## Appendix: Square-root law for a buried heating plane

### Premises

From $t=0$ the plane $x=0$ releases a constant power $q$ per unit area. A semiconductor ($i=1$) fills $x>0$ and a contact metal ($i=2$) fills $x<0$, with no interface resistance. The conductivities $k_i$ and volumetric heat capacities $C_i=\rho_i c_i$ (density times specific heat) are constant. They define diffusivities $\alpha_i=k_i/C_i$ and effusivities $e_i=\sqrt{k_iC_i}$.

The temperature rise obeys $\partial_t\theta_i=\alpha_i\partial_x^2\theta_i$ and vanishes at $t=0$ and as $|x|\to\infty$. Source and bodies are taken as unbounded, which for a chip presumes that $\ell_i=\sqrt{\alpha_i t}$ is much smaller than the source width and both thicknesses.

### Wrong attempt

**The following attempt is wrong.** A half-space receiving a constant flux $q_i$ has the profile

$$\theta_i=\frac{2q_i\sqrt t}{e_i}\,f(u_i),\qquad u_i=\frac{|x|}{2\ell_i},\qquad f(u)=\frac{\exp(-u^2)}{\sqrt\pi}-u\,\operatorname{erfc}u. \tag{1}$$

For this form the heat equation becomes $f''+2uf'-2f=0$, which $f$ satisfies. Since $f'=-\operatorname{erfc}u$, the flux away from the plane is $q_i\operatorname{erfc}u_i$, equal to $q_i$ at $x=0$. Insert the dissipated power as the flux into the semiconductor:

$$q_1=q. \tag{2}$$

With $f(0)=1/\sqrt\pi$, the rise at the plane is

$$\theta_{\rm w}=2q\sqrt{\frac{t}{\pi k_1\rho_1c_1}}\qquad\text{(wrong).} \tag{3}$$

### Symptom

Because $\int_0^\infty f\,du=1/4$, body $i$ stores per unit area the heat

$$C_i\int_0^\infty\theta_i\,d|x|=C_i\,\frac{2q_i\sqrt t}{e_i}\,\frac{\ell_i}{2}=q_it. \tag{4}$$

The metal shares the temperature of the plane. By (1), following the rise (3) requires $q_2=qe_2/e_1$. The two bodies then hold $qt(1+e_2/e_1)$, whereas the source has delivered $qt$: energy is not conserved.

### Faulty line

Line (2) is at fault. It sends all the power into one half-space, although heat leaves the plane in both directions. The plane stores no heat, so its energy balance is

$$q_1+q_2=q. \tag{5}$$

### Mended derivation

Profile (1) holds on each side, and continuity of temperature requires $q_1/e_1=q_2/e_2$. Together with (5) this gives the constant fluxes $q_i=qe_i/(e_1+e_2)$. Substitution in (1) yields the rise at the plane,

$$\boxed{\theta_0=\frac{2q}{e_1+e_2}\sqrt{\frac t\pi}}. \tag{6}$$

For identical bodies each side receives $q/2$, and $\theta_0=q\sqrt{t/(\pi k\rho c)}$. The limit $e_2\to0$ recovers (3), which is therefore the law for a heated, otherwise insulated surface. The error factor

$$\frac{\theta_{\rm w}}{\theta_0}=1+\frac{e_2}{e_1} \tag{7}$$

is independent of time, so checking the $\sqrt t$ dependence cannot reveal the slip.

### Size of the error

A model standing in for a 4H-SiC diode dissipates 4 kW for 50 µs over a square of side 3 mm, giving $q$ = 44.4 kW/cm². Its material parameters are assumed, so the results belong to the model:

- semiconductor: $k_1$ = 300 W/(m K), $C_1$ = 2.5 × 10⁶ J/(m³ K);
- metal: $k_2$ = 400 W/(m K), $C_2$ = 3.5 × 10⁶ J/(m³ K).

At the end of the surge $\ell_1$ = 77 µm and $\ell_2$ = 76 µm, both below a fifth of the assumed thickness of 400 µm for each body.

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Flux into semiconductor (kW/cm²) | 44.4 | 18.8 |
| Final rise at the plane (K) | 129 | 54.7 |
| Heat in both bodies (J) | 0.473 | 0.200 |

The slip overstates the rise by 74.8 K, a factor of 2.37. Since the time to reach a prescribed rise scales as $(e_1+e_2)^2$, the slip understates that time by a factor of 5.60.

The time $t$ runs through the whole surge in the figure, which compares the rises (3) and (6) at the plane for $q$ = 44.4 kW/cm² and the material parameters above. Both grow as $\sqrt t$, so the wrong curve lies above the mended one by the same factor of 2.37 throughout. It passes 54.7 K after only 8.93 µs, whereas the mended curve needs the full 50 µs to reach that rise.

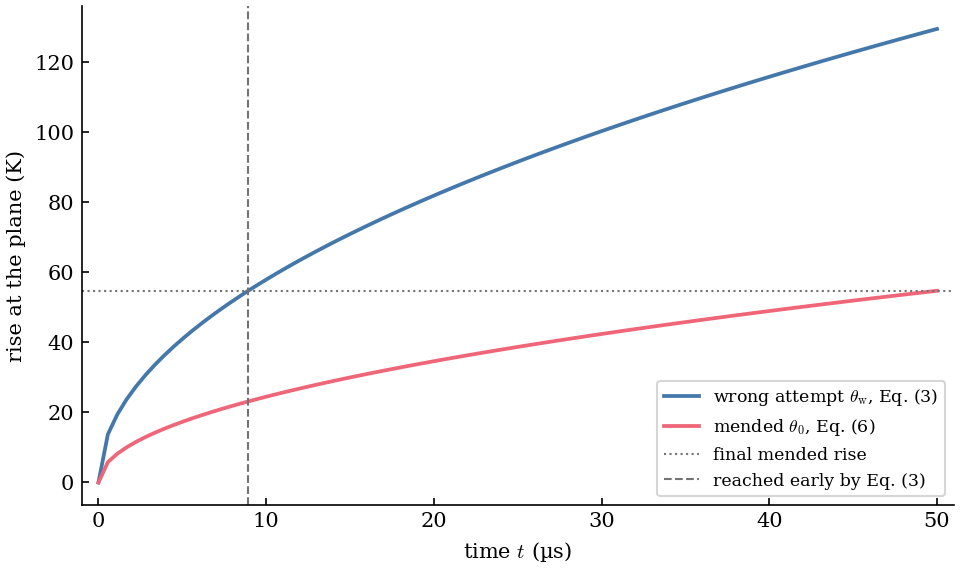

